SOURCE-LINE RISE BETWEEN METAL STRAPS: LIMITS AND SCALING

Student: I have a common-ground array with 32 cells between neighbouring metal straps and a diffused source of 100 Ω per cell pitch. How far does the source of a conducting cell rise above ground?

Lecturer: Take a ladder model. The straps are nodes 0 and m, held at ground. The cells sit at nodes k = 1, 2, ..., m − 1, and a resistance r joins each pair of neighbouring nodes. A conducting cell feeds a current I into its node, counted positive into the source line, and V_k is the potential of node k against ground.

Student: With 32 cells, isn't m equal to 32?

Lecturer: Count the resistors. There is one between each pair of neighbouring cells and one more at each strap, so n cells have m = n + 1 segments. Here m = 33.

Student: Can we get anything without solving the circuit?

Lecturer: The dimensional part. The quantities are V_k, I, r and the pure numbers k and m. The one voltage that I and r can form is I r, so V_k = I r f(k, m). At fixed cell currents, doubling I or r doubles the rise, and neither has a crossover of its own. All the structure is in f. A strap resistance R_c adds the pure number R_c/r, and a voltage V_c at which the cell turns off adds I r/V_c.

ONE CELL

Student: Then give me f for one conducting cell.

Lecturer: Its current sees two paths to ground, k r on the left and (m − k) r on the right, in parallel. Hence

V_k = I r k(m − k)/m.

Student: Where is the worst position?

Lecturer: Put d = k − m/2, the distance from midspan in pitches. Then k(m − k) = m²/4 − d², so

V_k = I r (m/4 − d²/m).

The rise is largest at the smallest |d|. For odd n there is a cell at d = 0, with rise I r m/4. For even n the two central cells have |d| = 1/2, and their rise is I r (m² − 1)/(4m).

Student: And close to a strap?

Lecturer: Write V_k = I r k(1 − k/m). For k much smaller than m the rise is I r k, as if the far strap were absent, and the leading relative correction is −k/m. The near-strap law I r k meets the midspan value I r m/4 at k = m/4. That is the crossover in position, here 8.25 pitches from a strap.

Student: Put a current in.

Lecturer: Let the cell current be an assumed 20 µA. The central cell, k = 16, rises by 16.5 mV when it conducts alone. The cell next to a strap rises by 1.94 mV.

ALL CELLS

Student: If all 32 cells conduct, don't I multiply the central value by 32?

Lecturer: That would give each cell the same effect on the central node. Work out the effect of a cell at j on node k. For j ≤ k, the potential falls linearly from I r j(m − j)/m at node j to zero at node m. At node k it is I r j(m − k)/m. For j > k, reflection gives I r k(m − j)/m. The network is linear at fixed currents, so the contributions add:

V_k/(I r) = [(m − k)/m] Σ j + [k/m] Σ (m − j),

where the first sum runs over j = 1 to k and the second over j = k + 1 to m − 1. The sums are k(k + 1)/2 and (m − k)(m − k − 1)/2. Take out the common factor k(m − k)/(2m). The bracket left over is (k + 1) + (m − k − 1) = m, and so

V_k = I r k(m − k)/2.

Student: So the ratio to the single-cell rise is m/2 at each position?

Lecturer: Yes, by dividing the two formulas. Here it is 16.5. For m = 2 there is one cell, the ratio is 1, and both formulas give I r/2.

Student: What is the large-m law?

Lecturer: With d again, V_k = I r (m²/8 − d²/2). For odd n the central rise is I r m²/8. For even n it is I r (m² − 1)/8, which tends to I r m²/8 with relative correction −1/m². In the number of cells the even case reads

V_mid = I r n(n + 2)/8 = (I r n²/8)(1 + 2/n).

So if you replace m by n in the asymptotic law, the relative correction is of order 1/n instead of 1/m². The linear and quadratic parts of n(n + 2) are equal at n = 2, and for larger n the quadratic part is the greater.

Student: And the numbers?

Lecturer: The central rise is 272 mV. The form I r n²/8 gives 256 mV, and the factor 1 + 2/n, a correction of 6.25%, restores the difference. The cell next to a strap rises by I r (m − 1)/2, which is 32 mV.

Student: That edge cell is one pitch from ground. Why does it rise by more than it did alone?

Lecturer: By symmetry half of the total current, (m − 1)I/2, leaves through the end segment beside it. For general k near the strap, V_k = (I r m k/2)(1 − k/m). The leading part I r m k/2 meets the midspan value I r m²/8 at k = m/4, the same crossover position as for one cell.

A BLOCK OF CONDUCTING CELLS

Student: At midspan one cell goes as m and all cells as m². Where does one law turn into the other?

Lecturer: Let a centred block of s neighbouring cells conduct, with n and s even. Each strap takes s I/2. From the strap to the first cell of the block there are (m + 1 − s)/2 segments, each carrying s I/2. Beyond that cell the current drops by I at each node, so the s/2 − 1 segments up to the central cell carry (s/2 − 1)I, ..., 2I, I. Adding the voltage drops,

V_mid/(I r) = s(m + 1 − s)/4 + s(s − 2)/8 = s(2m − s)/8.

Student: Does it agree with what we had?

Lecturer: Put s = m − 1 and you recover (m² − 1)/8. For small s/m,

V_mid = (I r m s/4)(1 − s/(2m)),

linear in s, with a leading relative correction −s/(2m). Near a full row put t = m − s. Then V_mid = I r (m² − t²)/8, so the shortfall is quadratic in t. The small-s line meets the value I r m²/8 at s = m/2, here 16.5 cells.

Student: Try a block of 8 cells.

Lecturer: It lies below that crossover. The central rise is 116 mV, and the linear law gives 132 mV.

STRAP RESISTANCE

Student: You grounded the straps perfectly. Suppose each end of the row reaches ground through a resistance R_c. If R_c is half of r, doesn't it spoil the result?

Lecturer: Compare R_c with the span instead of with one pitch. Let each R_c serve this row section alone. With all cells conducting at fixed current, each end carries (m − 1)I/2, which lifts the whole ladder by the same amount:

V_k = I r k(m − k)/2 + R_c I (m − 1)/2.

For even n the two terms at the central cell are equal when R_c = r(m + 1)/4. Far below this value the diffusion sets the rise, and the relative correction is +4R_c/[r(m + 1)]. Far above it the straps set the rise, and the relative correction is +r(m + 1)/(4R_c).

Student: So making r smaller does not remove the rise?

Lecturer: It leaves R_c I (m − 1)/2. For an assumed R_c of 50 Ω the lift is 16 mV, and the crossover resistance is 850 Ω. At fixed R_c the same condition gives a crossover in r, at r = 4R_c/(m + 1), which is 5.88 Ω per pitch.

Student: And for one cell?

Lecturer: Put a = k r and b = (m − k) r. The parallel paths are now R_c + a and R_c + b, so

V_k = I (R_c + a)(R_c + b)/(2R_c + a + b).

Expanding for small R_c gives V_k/I = ab/(a + b) + R_c(a² + b²)/(a + b)². Expanding for large R_c gives V_k/I = R_c/2 + (a + b)/4. The leading terms ab/(a + b) and R_c/2 meet at R_c = 2ab/(a + b). For the central cell that is 1650 Ω.

FEEDBACK ON THE CELL CURRENT

Student: My main objection is the fixed current. When the source rises, the cell loses gate drive. And I r m²/8 grows without bound.

Lecturer: Then drop the fixed current. Ground the straps again, R_c = 0, and let a cell deliver

I(1 − V_k/V_c), for 0 ≤ V_k ≤ V_c,

where I is now its current at zero rise. This linear law is a model assumption, and V_c is held fixed as I varies. Start with one conducting cell. Let V⁰ = I r k(m − k)/m be its fixed-current rise. Then V = V⁰(1 − V/V_c), which gives

V = V⁰/(1 + V⁰/V_c).

For small V⁰/V_c this is V⁰(1 − V⁰/V_c). For large V⁰/V_c it is V_c(1 − V_c/V⁰). The leading laws cross at V⁰ = V_c.

Student: And all cells together? Each one changes the current of the others.

Lecturer: Write the current balance at node k:

V_{k+1} − 2V_k + V_{k−1} = −I r(1 − V_k/V_c).

Define W_k = 1 − V_k/V_c and γ = I r/V_c. The balance becomes W_{k+1} − 2W_k + W_{k−1} = γW_k, with W = 1 at both straps. Try cosh[κ(k − m/2)]. Its second difference is (2 cosh κ − 2) times itself, so 4 sinh²(κ/2) = γ. Matching the ends,

V_k = V_c {1 − cosh[κ(k − m/2)]/cosh(κm/2)}.

Student: Two parameters, γ and m. Which one decides the regime?

Lecturer: For a long span, their combination

Γ = γm²/8 = I r m²/(8V_c),

the fixed-current midpoint rise divided by V_c. Let m grow at fixed Γ. Then γ = 8Γ/m² tends to zero, κ² tends to γ, and κm/2 tends to √(2Γ). At midspan

V_mid → V_c [1 − 1/cosh √(2Γ)].

For small Γ use 1 − 1/cosh x = x²/2 − 5x⁴/24 + ... with x² = 2Γ:

V_mid = (I r m²/8)(1 − 5Γ/6 + ...).

For large Γ, 1/cosh x tends to 2 exp(−x), so V_mid = V_c[1 − 2 exp(−√(2Γ))] to leading order. The rise stays below V_c.

Student: So the crossover is Γ = 1?

Lecturer: That is where I r m²/8 meets V_c. The long-span formula gives 0.541 V_c there. Solved for each parameter, the crossover is

m* = √(8V_c/(I r)),
r* = 8V_c/(I m²),
I* = 8V_c/(r m²).

Student: Numbers, please.

Lecturer: Assume V_c = 1 V. Then Γ = 0.272, on the weak-feedback side. The crossovers, each with the other parameters kept, are m* = 63.2 segments, r* = 367 Ω per pitch and I* = 73.5 µA. The ladder formula gives a central rise of 221 mV, against 272 mV at fixed current. The small-Γ form with its first correction gives 210 mV. The central cell loses 22.1% of its current.

Student: And when it conducts alone?

Lecturer: Its rise is 16.2 mV. For one cell at midspan V⁰ = I r m/4, so the crossover length is m = 4V_c/(I r), or 2000 segments. The single-cell crossover goes as 1/(I r) and the full-row one as 1/√(I r).

The plot below shows the midspan rise at d = 0 against m, for grounded straps with I = 20 µA, r = 100 Ω and V_c = 1 V held fixed. The feedback curves start along the fixed-current laws, linear in m for one cell and quadratic for a full row, and both level off towards V_c. The corners, where the leading laws meet, lie at m = 2000 for one cell and at m* = 63.2 for the full row.

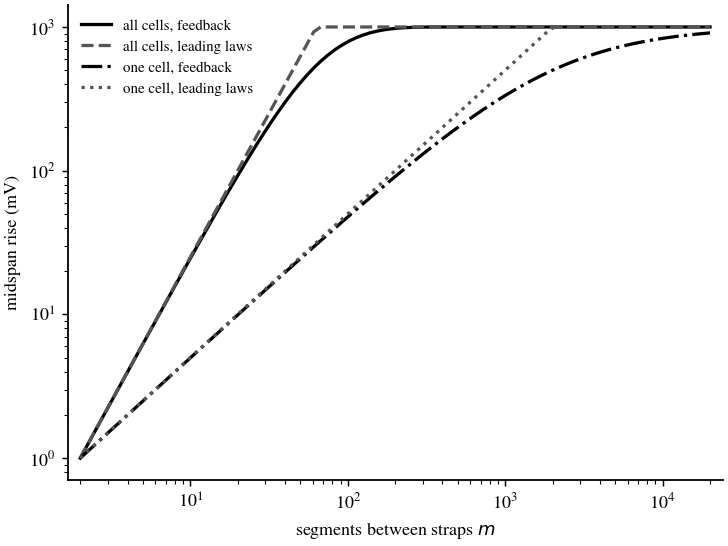

Student: What if I keep m fixed and drive I r far above V_c? Then γ isn't small.

Lecturer: Right, that is a separate regime. For large γ, e^κ tends to γ. For even n take the central cell, |k − m/2| = 1/2. The ratio of hyperbolic cosines tends to e^(−κ(m − 1)/2), so

1 − V_mid/V_c → γ^(−(m − 1)/2).

The remaining central current is a power of γ instead of an exponential of √Γ.

SPACING THE STRAPS

Student: Suppose the layout shrinks. I keep the strap distance L and the source resistance per length ρ, and reduce the pitch p. Does the rise stay the same?

Lecturer: Insert r = ρp and m = L/p into the fixed-current midspan laws. One cell gives I ρL/4, independent of p. A full row gives I ρL²/(8p), because more cells now feed the same length. At fixed I the full-row rise doubles when the pitch is halved.

Student: Then how many cells may I put between straps if the full row must stay within 50 mV?

Lecturer: Use the fixed-current law for even n and grounded straps, I r n(n + 2)/8 ≤ V_max. Since n(n + 2) = (n + 1)² − 1,

n ≤ √(1 + 8V_max/(I r)) − 1.

The largest even number that satisfies it here is 12, with a rise of 42 mV. Two more cells would give 56 mV. In the feedback model the rise is below the fixed-current value, since each cell then delivers less than I and each contribution to V_k has a positive coefficient. So this spacing also meets the limit there.

Student: Then my rule is: at midspan one cell scales with the span, a full row with its square, and both bend over when the fixed-current rise reaches V_c.

Lecturer: Yes, with R_c compared with r(m + 1)/4 for the full row, and with m counted in segments.